# The discrete Nyquist theorem for Scharfetter–Gummel edges

Give each edge of a drift-diffusion mesh the shot noise of its two one-way Scharfetter–Gummel (SG) currents. In thermal equilibrium, each terminal then obeys Nyquist's relation $S_I=4kT\,\mathrm{Re}\,Y$, where $Y$ is the small-signal admittance computed on the same mesh. We derive the edge source, solve a three-node n⁺-n-n⁺ resistor in closed form, and then prove the relation for a general mesh.

## Premises and conventions

- Electrons, of charge $-q$, are the single carrier type. They obey Boltzmann statistics at a uniform temperature $T$, and $V_T=kT/q$.
- The mobility $\mu$ is independent of field, and the diffusivity is $D=\mu V_T$. Donors are fully ionised. There is no generation, recombination or trapping.
- The electrostatic potential $\psi$ and the quasi-Fermi potential $\phi$ give the density $n=n_{\rm ref}\exp[(\psi-\phi)/V_T]$, with a constant $n_{\rm ref}$. In equilibrium $\phi$ is uniform.
- The mesh is connected and is discretised by the box method. Node $l$ owns a volume $\Omega_l$. An edge from node $l$ to node $m$ has length $h$ and cross-section $A>0$, both of which may differ between edges.
- Contacts are ideal and ohmic. The density at a contact node is fixed, so $\psi$ and $\phi$ there both follow the applied voltage.
- Phasors vary as $e^{i\omega t}$, and noise spectra are one-sided. A terminal current is counted into the device and includes displacement current. Its spectrum $S_I$ is taken with all terminal voltages held fixed.

## One edge

### The two one-way currents

Let $x$ run from $0$ at node $l$ to $h$ at node $m$. Write $u=\psi/V_T$ and $\Delta=u_m-u_l$. The SG scheme takes $u$ to be linear along the edge and the current to be independent of $x$. The conventional current from $l$ to $m$ is

$$I=qDA\left(\frac{dn}{dx}-n\frac{du}{dx}\right)=qDA\,\frac{dw}{dr},$$

where

$$w=ne^{-u},\qquad r(x)=\int_0^x e^{-u}\,dx'.$$

Since $I$ is constant, $w$ is linear in $r$, and $I=qDA\,(w_m-w_l)/r_h$ with $r_h=r(h)$. In terms of the Bernoulli function $B(z)=z/(e^z-1)$, the integral is $r_h=he^{-u_l}/B(-\Delta)$. Using $B(-\Delta)=e^{\Delta}B(\Delta)$ gives

$$I=I^+-I^-,\qquad I^+=\frac{qDA}{h}\,n_mB(\Delta),\qquad I^-=\frac{qDA}{h}\,n_lB(-\Delta). \tag{1}$$

Both one-way currents are positive. The forward current $I^+$ describes electrons moving from $m$ to $l$, and the backward current $I^-$ describes electrons moving from $l$ to $m$. Their ratio is set by the quasi-Fermi drop:

$$\frac{I^+}{I^-}=\frac{n_m}{n_l}\,e^{-\Delta}=\exp\frac{\phi_l-\phi_m}{V_T}. \tag{2}$$

### The noise source

We add to each edge a white noise current $\xi$, directed from $l$ to $m$ and independent of the sources on other edges. Its spectrum is that of two independent Poisson streams:

$$S_\xi=2q\,(I^++I^-). \tag{3}$$

This assignment also follows from diffusion noise under the SG premises. Add to the current equation a local source $\zeta(x)$ with cross-spectrum $4q^2DA\,n(x)\,\delta(x-x')$. Multiply by $e^{-u}$ and integrate over the edge at fixed nodal values. The current gains the term $\xi=r_h^{-1}\int_0^h\zeta\,e^{-u}dx$, whose spectrum is

$$S_\xi=\frac{4q^2DA}{r_h^2}\int_0^h ne^{-2u}\,dx=\frac{4q^2DA}{r_h^2}\int_0^{r_h}w\,dr=\frac{2q^2DA}{r_h}\,(w_l+w_m).$$

The last step uses the linearity of $w$ in $r$. Because $I^+=qDA\,w_m/r_h$ and $I^-=qDA\,w_l/r_h$, this is Eq. (3), for any $h$ and any $\Delta$.

### The edge in equilibrium

In equilibrium, Eq. (2) gives $I^+=I^-\equiv I_0$ and $\Delta=\ln(n_m/n_l)$. To linearise, write

$$I=I^-\left[e^{(\phi_l-\phi_m)/V_T}-1\right].$$

The bracket vanishes in equilibrium, so changes in $I^-$ do not contribute at first order. The perturbation of $\psi$ therefore drops out, leaving

$$\delta I=G\,(\delta\phi_l-\delta\phi_m)+\xi,\qquad G=\frac{I_0}{V_T}=\frac{q\mu A}{h}\,n_e, \tag{4}$$

with the edge density

$$n_e=n_mB(\Delta)=\frac{n_ln_m\ln(n_m/n_l)}{n_m-n_l}.$$

The conductance $G$ relates the current to the quasi-Fermi drop. Equation (3) now becomes Nyquist's relation for one edge:

$$S_\xi=4qI_0=4kT\,G. \tag{5}$$

## The small-signal network

Linearising the Boltzmann density gives the change of charge in box $l$:

$$\delta Q_l=-q\Omega_l\,\delta n_l=c_l\,(\delta\phi_l-\delta\psi_l),\qquad c_l=\frac{q\Omega_ln_l}{V_T}.$$

Each edge also has a geometric capacitance $C=\varepsilon A/h$, where $\varepsilon$ is the permittivity. At an interior node, the continuity equation and Poisson's equation read

$$i\omega\,\delta Q_l+\sum_m\delta I_{lm}=0,\qquad \sum_m C_{lm}\,(\delta\psi_l-\delta\psi_m)=\delta Q_l, \tag{6}$$

with sums over the neighbours of $l$.

After the second equation is multiplied by $i\omega$, both are Kirchhoff current laws for a two-layer circuit. The $\phi$ nodes are joined by the conductances $G$, each with its source $\xi$ in parallel. The $\psi$ nodes are joined by the capacitances $C$. At each interior mesh node, $c_l$ links the two layers, and at each contact they merge into one terminal.

## The three-node resistor

The smallest two-terminal mesh that stores electron charge has one interior node. Nodes 0 and 2 are contacts in the two n⁺ regions, with densities $n_0$ and $n_2$. Node 1 represents the n region, with donor density $N_1$ and volume $Ah$. Edge 1 runs from node 0 to node 1, and edge 2 from node 1 to node 2. The edges share the same $h$, $A$, $\mu$ and $C$.

### Equilibrium state

In equilibrium, $\psi_1-\psi_0=V_T\ln(n_1/n_0)$, and likewise for node 2. Poisson's equation at node 1 is then

$$CV_T\ln\frac{n_1^2}{n_0n_2}=qAh\,(N_1-n_1).$$

With $n_*=2\varepsilon V_T/(qh^2)$, its solution is

$$n_1=n_*\,W\!\left(\frac{\sqrt{n_0n_2}}{n_*}\,e^{N_1/n_*}\right), \tag{7}$$

where $W(z)$ is the principal branch of the Lambert function, defined by $We^W=z$. This density fixes $G_1$, $G_2$ and the box capacitance $c=qAhn_1/V_T$.

### Response to a voltage and to the sources

Apply a small voltage $V$ to contact 0 and hold contact 2 fixed. Let $\delta\phi$, $\delta\psi$ and $\delta Q$ refer to node 1. The edge currents are

$$\delta I_1=G_1(V-\delta\phi)+\xi_1,\qquad \delta I_2=G_2\,\delta\phi+\xi_2.$$

Poisson's equation gives $\delta\psi=V/2+\delta Q/(2C)$. Substituting this in $\delta Q=c\,(\delta\phi-\delta\psi)$ yields

$$\delta Q=C_s\left(\delta\phi-\frac V2\right),\qquad C_s=\frac{2Cc}{2C+c}.$$

Define the summed conductance, an asymmetry and a relaxation time:

$$G_\Sigma=G_1+G_2,\qquad \eta=\frac{G_1-G_2}{2G_\Sigma},\qquad \tau=\frac{C_s}{G_\Sigma}.$$

The continuity equation, $i\omega\,\delta Q=\delta I_1-\delta I_2$, then has the solution

$$\delta\phi=pV+\frac{\xi_1-\xi_2}{G_\Sigma(1+i\omega\tau)},\qquad p=\frac12+\frac{\eta}{1+i\omega\tau}. \tag{8}$$

The terminal current $J_0$ is the conduction current plus the displacement current of edge 1:

$$J_0=\delta I_1+i\omega C\,(V-\delta\psi)=\frac{\delta I_1+\delta I_2}{2}+\frac{i\omega C}{2}\,V.$$

Inserting Eq. (8) separates the driven part from the noise:

$$J_0=YV+(1-p)\,\xi_1+p\,\xi_2, \tag{9}$$

$$Y=G_\Sigma\left[\frac14-\frac{\eta^2}{1+i\omega\tau}\right]+\frac{i\omega C}{2}. \tag{10}$$

### Noise against admittance

Set $V=0$. The two sources are independent, so Eqs. (5) and (9) give

$$S_I=4kT\left(G_1|1-p|^2+G_2|p|^2\right). \tag{11}$$

With $L=1/(1+\omega^2\tau^2)$, the squared weights are

$$|1-p|^2=\frac14+(\eta^2-\eta)L,\qquad |p|^2=\frac14+(\eta^2+\eta)L.$$

Since $G_1-G_2=2\eta G_\Sigma$, the sum in Eq. (11) is $G_\Sigma(\tfrac14+\eta^2L-2\eta^2L)$. Comparison with Eq. (10) gives

$$S_I=4kT\,G_\Sigma\left(\frac14-\eta^2L\right)=4kT\,\mathrm{Re}\,Y \tag{12}$$

at every frequency.

At zero frequency, $\mathrm{Re}\,Y$ is the series conductance $G_1G_2/G_\Sigma$. For $\omega\tau\to\infty$, both weights tend to $1/2$ and $\mathrm{Re}\,Y$ tends to $G_\Sigma/4$. Equal contact densities give $\eta=0$ and a flat spectrum, so we use unequal contacts to show the frequency dependence.

### Numbers

Take $T$ = 300 K and a mesh spacing $h$ = 100 nm. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The remaining parameters are assumed, and the results belong to this model resistor:

- contact densities $n_0$ = 10¹⁸ cm⁻³ and $n_2$ = 10¹⁷ cm⁻³;
- donor density $N_1$ = 10¹⁵ cm⁻³;
- mobility $\mu$ = 400 cm²/(V s);
- cross-section $A$ = 1 µm².

Equation (7) gives $n_1$ = 1.20 × 10¹⁶ cm⁻³. This exceeds $N_1$, so the middle box holds a net negative charge. Equations (1), (3) and (4) give the edge quantities.

| Edge | $\Delta$ | $I^+$ (µA) | $I^-$ (µA) | $G$ (mS) | $S_\xi$ (A²/Hz) |
|---|---|---|---|---|---|
| 1 | −4.43 | 88.7 | 88.7 | 3.43 | 5.69 × 10⁻²³ |
| 2 | 2.12 | 47.8 | 47.8 | 1.85 | 3.06 × 10⁻²³ |

The capacitances are $C$ = 1.04 fF, $c$ = 7.41 fF and $C_s$ = 1.62 fF. The asymmetry is $\eta$ = 0.150. The relaxation time is $\tau$ = 0.307 ps, so $\omega\tau=1$ at 519 GHz.

In the next table, $S_I$ is the sum of the two shot-noise spectra, each multiplied by its squared weight. The last column comes from the admittance, Eq. (10).

| $\omega\tau$ | $\lvert 1-p\rvert^2$ | $\lvert p\rvert^2$ | $S_I$ (A²/Hz) | $4kT\,\mathrm{Re}\,Y$ (A²/Hz) |
|---|---|---|---|---|
| 0 | 0.123 | 0.422 | 1.99 × 10⁻²³ | 1.99 × 10⁻²³ |
| 1 | 0.186 | 0.336 | 2.09 × 10⁻²³ | 2.09 × 10⁻²³ |
| 3 | 0.237 | 0.267 | 2.17 × 10⁻²³ | 2.17 × 10⁻²³ |
| $\infty$ | 1/4 | 1/4 | 2.19 × 10⁻²³ | 2.19 × 10⁻²³ |

The spectrum rises by 9.89 % between the two limits. Edge 2, which has the smaller conductance, supplies 65.0 % of the noise at zero frequency and 35.0 % in the high-frequency limit. The last two columns agree even though the density changes by a factor of 83.7 across edge 1.

The weighted shot noise $S_I$ and the Nyquist value $4kT\,\mathrm{Re}\,Y$ fall on a single curve when plotted against frequency for the model resistor at $T$ = 300 K. Both climb from 1.99 × 10⁻²³ A²/Hz, set by the series conductance $G_1G_2/G_\Sigma$, to 2.19 × 10⁻²³ A²/Hz, set by $G_\Sigma/4$. Half of the rise is reached at 0.519 THz, where $\omega\tau=1$.

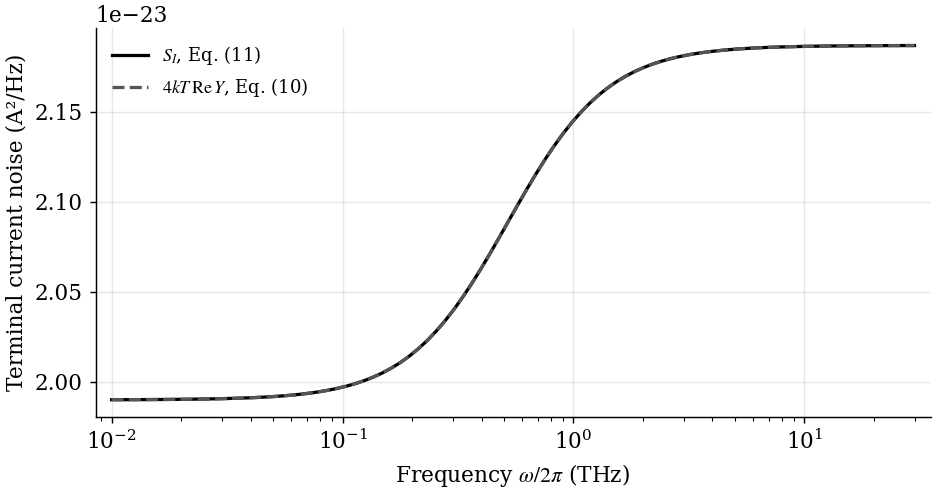

## Any mesh, any number of terminals

In Eq. (9), the noise weights $1-p$ and $p$ equal the quasi-Fermi drops across the two edges under a unit terminal voltage. The general proof rests on this same equality.

Collect the terminal voltages and the interior values of $\delta\phi$ and $\delta\psi$ in a vector $\mathbf x$. For edge $e$, let $\mathbf d_e$ be the real vector for which $\mathbf d_e^{\mathsf T}\mathbf x=\delta\phi_l-\delta\phi_m$. The circuit equations are

$$\mathbf M\mathbf x+\sum_e\mathbf d_e\,\xi_e=\mathbf J,\qquad \mathbf M=\mathbf G+i\omega\mathbf C,\qquad \mathbf G=\sum_eG_e\,\mathbf d_e\mathbf d_e^{\mathsf T}. \tag{13}$$

The vector $\mathbf J$ holds the terminal currents and is zero in its interior entries. The matrix $\mathbf C$ is assembled like $\mathbf G$, from the edge and box capacitances. Both are real, symmetric and positive semidefinite. On a connected mesh, a vector that makes both quadratic forms vanish is uniform, so the terminal voltages determine the interior values for $\omega>0$. Zero frequency is taken as a limit.

**Admittance.** Let $\mathbf x_a$ be the noise-free solution with unit voltage on terminal $a$ and zero on the others. The vector $\mathbf M\mathbf x_a$ is zero in the interior and has the entry $Y_{ba}$ at terminal $b$. The terminal entries of $\mathbf x_b$ are real, so

$$Y_{ba}=\mathbf x_b^{\mathsf T}\mathbf M\mathbf x_a=\mathbf x_b^\dagger\mathbf M\mathbf x_a,$$

where $\dagger$ denotes the conjugate transpose. The first form shows that $Y_{ab}=Y_{ba}$. The second, with $\mathbf M+\mathbf M^\dagger=2\mathbf G$, gives

$$\mathrm{Re}\,Y_{ab}=\mathbf x_b^\dagger\,\mathbf G\,\mathbf x_a. \tag{14}$$

**Noise.** Let $\mathbf y$ solve Eq. (13) with the sources present and all terminal voltages zero. Multiply that equation by $\mathbf x_a^{\mathsf T}$. By symmetry, the first term equals $\mathbf y^{\mathsf T}\mathbf M\mathbf x_a$. It vanishes, because $\mathbf y$ is zero at the terminals and $\mathbf M\mathbf x_a$ is zero in the interior. What remains is

$$J_a=\sum_e(\mathbf d_e^{\mathsf T}\mathbf x_a)\,\xi_e. \tag{15}$$

Each source is thus weighted by the quasi-Fermi drop across its edge. For independent sources obeying Eq. (5), the cross-spectrum of two terminal currents is

$$S_{ab}=4kT\sum_eG_e\,(\mathbf d_e^{\mathsf T}\mathbf x_a)(\mathbf d_e^{\mathsf T}\mathbf x_b)^*=4kT\,\mathrm{Re}\,Y_{ab}, \tag{16}$$

by Eq. (14). Setting $b=a$ gives $S_I=4kT\,\mathrm{Re}\,Y$ at each terminal.

For the three-node resistor, the quasi-Fermi entries of $\mathbf x_0$ are $1$, $p$ and $0$. Equation (15) then reproduces the noise terms of Eq. (9), and Eq. (16) reproduces Eq. (12).

## What the equality requires

The proof uses the same edge density in the source and in the conductance. Equation (5) can be written $S_\xi=4q^2DA\,n_e/h$. Replacing $n_e$ in this source by the arithmetic mean of the nodal densities multiplies the edge noise by

$$\rho=\frac{n_l+n_m}{2n_e}=\frac{\sinh\Delta}{\Delta}.$$

In the model resistor, $\rho_1$ = 9.45 and $\rho_2$ = 1.94. With the zero-frequency weights of Eq. (9), the terminal noise would exceed $4kT\,\mathrm{Re}\,Y$ by the factor $(\rho_1G_2+\rho_2G_1)/G_\Sigma$ = 4.57.

With the source of Eq. (3), the factor is one. Equation (16) holds for one carrier type in equilibrium at uniform temperature, with Boltzmann statistics, the Einstein relation, ideal ohmic contacts, positive edge cross-sections and independent edge sources. No step takes the limit $h\to0$, so it relates the noise and the admittance of the same mesh at any spacing and in any number of dimensions.